# Calibrating atom-probe depth with a Si/SiGe multilayer

## Problem

A needle-shaped specimen contains a model Si/SiGe multilayer whose interfaces are perpendicular to the needle axis. The period is known to be $\Lambda$ = 10 nm. Atoms are field-evaporated from the apex and counted on a circular detector centred on the axis, with area $A$ = 1000 mm² and flight length $L$ = 100 mm.

The following parameters are assumed for the model, and the numerical results belong to that model.

| Assumed parameter | Symbol | Value |
|---|---|---|
| Volume per atom | $\Omega$ | 0.020 nm³ |
| Evaporation field | $F$ | 30 V/nm |
| Image compression factor | $\xi$ | 1.5 |
| Detection efficiency | $\eta$ | 0.50 |
| Field factor, trial value | $k_0$ | 4.0 |

The Ge signal marks the start of each period. The readings of the exercise for three consecutive periods are:

| Period $j$ | Starting voltage $V_{j-1}$ (V) | Final voltage $V_j$ (V) | Detected atoms $N_j$ |
|---|---|---|---|
| 1 | 6000 | 6200 | 190000 |
| 2 | 6200 | 6400 | 202000 |
| 3 | 6400 | 6600 | 216000 |

Within each period the voltage rises linearly with the number of detected atoms. The first $n_G$ = 60000 atoms of period 1 form its SiGe layer.

**(a)** Derive the depth increment $\delta z$ per detected atom and evaluate it at $V_0$ with the trial field factor.

**(b)** Find the three reconstructed periods.

**(c)** Calibrate the field factor with the known period, and find the initial tip radius.

**(d)** Find the thickness of the first SiGe layer.

**(e)** Decide whether the known period can separate an error in the field factor from an error in the efficiency.

## Premises

1. The apex is a spherical cap of radius $R$. Its field at voltage $V$ is $V/(kR)$, which defines the field factor $k$. The voltage is regulated to hold this field at $F$.
2. Each ion reaches the detector along the straight line from a projection point through its original position. This point lies on the axis, a distance $\xi R$ behind the apex, and $L$ is measured from it to the detector plane.
3. Angles are kept to lowest order, and the analysed patch is treated as a flat disc that recedes uniformly. This is the small-angle, flat-area approximation.
4. The parameters $\Omega$, $F$, $k$, $\xi$ and $\eta$ are constant and the same in both materials.
5. The atom count is treated as a continuous variable. Depth $z$ increases into the specimen and is zero at the start of period 1.

## Solution

### (a) From voltage to depth increment

Premise 1 gives the radius from the voltage:

$$R=\frac{V}{kF}.$$

> **Predict.** As the tip becomes blunter, does the fixed detector see a larger or a smaller patch of its surface?

Take a surface atom at polar angle $\theta$, measured from the axis at the centre of the sphere. It lies a distance $x=R\sin\theta$ from the axis and $R(1-\cos\theta)$ behind the apex. Its axial distance from the projection point is therefore $R(\xi-1+\cos\theta)$. Similar triangles give the radial position of its impact on the detector:

$$\rho=\frac{L\sin\theta}{\xi-1+\cos\theta}.$$

The small-angle magnification is

$$M=\lim_{\theta\to0}\frac{\rho}{x}=\frac{L}{\xi R}.$$

Areas scale with $M^2$, so the detector sees a patch of area

$$S=\frac{A}{M^2}=\frac{A\xi^2R^2}{L^2}.$$

A blunter tip thus presents a larger patch.

> **Predict.** A fraction $\eta$ of the atoms leaving this patch is detected. Does $\eta$ belong in the numerator or the denominator of $\delta z$?

When the patch recedes by $dz$, it loses $S\,dz/\Omega$ atoms, of which $dn=\eta S\,dz/\Omega$ are detected. Each detected atom therefore stands for a volume $\Omega/\eta$, and $\eta$ goes in the denominator:

$$\delta z\equiv\frac{dz}{dn}=\frac{\Omega}{\eta S}=\frac{\Omega L^2}{\eta A\xi^2R^2}.$$

Substituting $R=V/(kF)$ gives

$$\boxed{\delta z=\frac{\Omega L^2k^2F^2}{\eta A\xi^{2}V^{2}}=\frac{C}{V^2}},\qquad C=\frac{\Omega L^2k^2F^2}{\eta A\xi^2}.$$

The ratio $L^2/A$ is dimensionless, and $\Omega F^2/V^2$ has the unit nm³ × nm⁻² = nm, as a depth requires.

At $V_0$, with the trial factor $k_0$:

- $R$ = 6000 V / (4.0 × 30 V/nm) = 50 nm
- $M$ = 1.00 × 10⁸ nm / (1.5 × 50 nm) = 1.33 × 10⁶
- $S$ = 1.00 × 10¹⁵ nm² / (1.33 × 10⁶)² = 562.5 nm²
- $\delta z$ = 0.020 nm³ / (0.50 × 562.5 nm²) = **7.11 × 10⁻⁵ nm**

The trial value of the constant is $C_0=V_0^2\,\delta z$ = 2560 nm V².

### (b) Adding the increments

> **Predict.** The increment shrinks as the voltage rises. Which single voltage gives the correct depth for a whole period: the arithmetic or the geometric mean of its end values?

After $n$ detected atoms of period $j$, the voltage is

$$V(n)=V_{j-1}+(V_j-V_{j-1})\frac{n}{N_j}.$$

The depth gained since the start of that period is

$$\Delta z(n)=\int_0^n\frac{C\,dn'}{V(n')^2}=\frac{CN_j}{V_j-V_{j-1}}\left[\frac{1}{V_{j-1}}-\frac{1}{V(n)}\right]=\frac{Cn}{V_{j-1}V(n)}.$$

Setting $n=N_j$ gives the reconstructed period:

$$\Lambda_j=Cg_j,\qquad g_j=\frac{N_j}{V_{j-1}V_j}.$$

The equivalent constant voltage is the geometric mean $\sqrt{V_{j-1}V_j}$. With $C=C_0$:

| Period $j$ | $g_j$ (V⁻²) | Trial period $C_0g_j$ (nm) |
|---|---|---|
| 1 | 0.005108 | 13.08 |
| 2 | 0.005091 | 13.03 |
| 3 | 0.005114 | 13.09 |

The mean trial period is $\bar\Lambda$ = **13.07 nm**, which exceeds the known period.

### (c) Calibration

> **Predict.** To shorten the reconstructed period, must $k$ rise or fall, and with what power of $\Lambda/\bar\Lambda$?

Require the three periods to span $3\Lambda$. Then

$$C=\frac{3\Lambda}{g_1+g_2+g_3}=C_0\frac{\Lambda}{\bar\Lambda},$$

which gives $C$ = 1959 nm V². With the other parameters held fixed, $C\propto k^2$, so $k$ must fall according to

$$k=k_0\sqrt{\frac{\Lambda}{\bar\Lambda}}.$$

The calibrated values, with $R$ and $\delta z$ taken at $V_0$, are:

- $k$ = 4.0 × (10 nm / 13.07 nm)$^{1/2}$ = **3.50**
- $R$ = 6000 V / (3.50 × 30 V/nm) = **57.2 nm**
- $\delta z$ = 1959 nm V² / (6000 V)² = 5.44 × 10⁻⁵ nm

The calibrated tip is blunter than the trial tip, so the same atoms fill a wider and shorter volume.

The three periods become 10.01 nm, 9.97 nm and 10.02 nm. Their mean equals $\Lambda$ by construction, but their ratios are independent of $C$ and so provide a check on the $V^{-2}$ law. The count rises by 14% from period 1 to period 3, while the largest departure of a calibrated period from $\Lambda$ is 0.26%.

### (d) The SiGe thickness

> **Predict.** Is the SiGe layer's share of the depth of period 1 larger or smaller than its share of the detected atoms?

The layer ends at the voltage $V_G=V(n_G)$ = 6063 V. Its thickness follows from the expression for $\Delta z(n)$:

$$t=\frac{Cn_G}{V_0V_G}.$$

Thus $t$ = 1959 nm V² × 60000 / (6000 V × 6063 V) = **3.23 nm**.

Dividing by $\Lambda_1=CN_1/(V_0V_1)$ removes the calibration constant:

$$\frac{t}{\Lambda_1}=\frac{n_G}{N_1}\,\frac{V_1}{V_G}.$$

Since $V_1>V_G$, the depth share, 0.323, exceeds the count share, 0.316. The SiGe atoms leave first, when the patch is smaller and each atom advances the depth further.

### (e) What the period determines

> **Predict.** Keep $k=k_0$ and adjust the efficiency until the period is correct. Do the depths change from those of parts (c) and (d)? Does the width of the analysed volume change?

Because $C\propto k^2/\eta$, the same calibrated constant results from $k_0$ together with

$$\eta'=\eta\,\frac{\bar\Lambda}{\Lambda}.$$

This gives $\eta'$ = 0.653, an admissible efficiency since it is below 1. The parameters enter $\delta z$ through $C$, so every reconstructed depth is unchanged. **The known period cannot distinguish the two calibrations.**

The scaling $C\propto k^2/\eta$ gives two routes to the known period, seen in the plot of the mean reconstructed period against $k$ for $\eta$ = 0.50 and $\eta'$ = 0.653, with the readings and the other parameters held fixed. From the trial result of 13.07 nm at $k_0$ = 4.0, one can follow the upper curve down to $k$ = 3.50, or stay at $k_0$ and drop to the lower curve by raising the efficiency. Both routes end on the line $\Lambda$ = 10 nm.

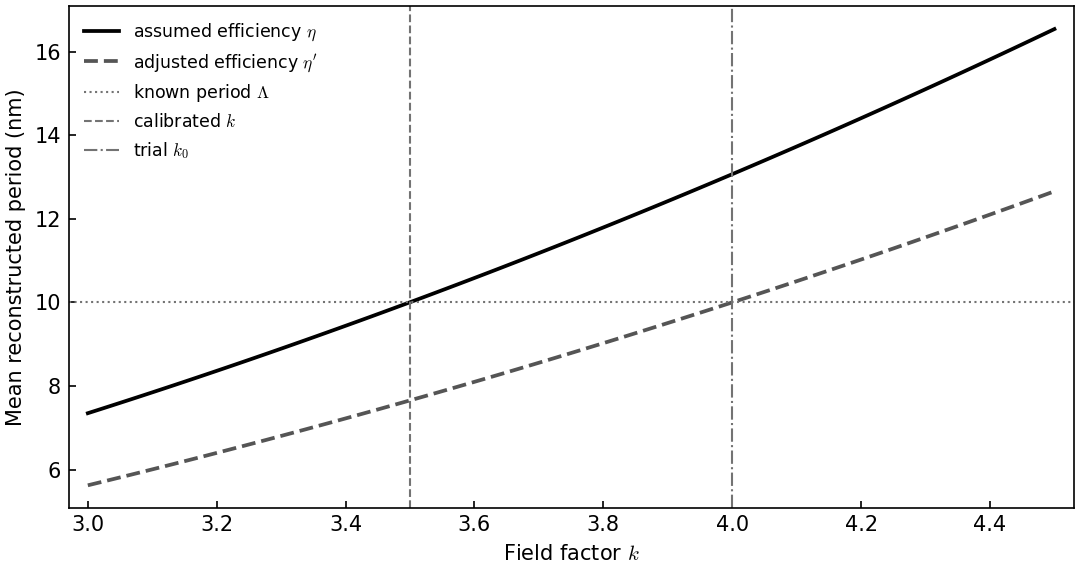

The widths do differ. Equating $\Omega/(\eta S)$ with $C/V^2$ gives the area and diameter of the patch:

$$S=\frac{\Omega V^2}{\eta C},\qquad D=2\sqrt{\frac{S}{\pi}}=2\sqrt{\frac{\Omega V^2}{\pi\eta C}}.$$

At $V_0$ the diameter is 30.6 nm when $k$ is adjusted and 26.8 nm when the efficiency is adjusted. The ratio of these diameters is $\sqrt{\eta'/\eta}$ = 1.14. For a given atomic volume, the known period fixes the depth scale, and the lateral scale follows once the efficiency is specified.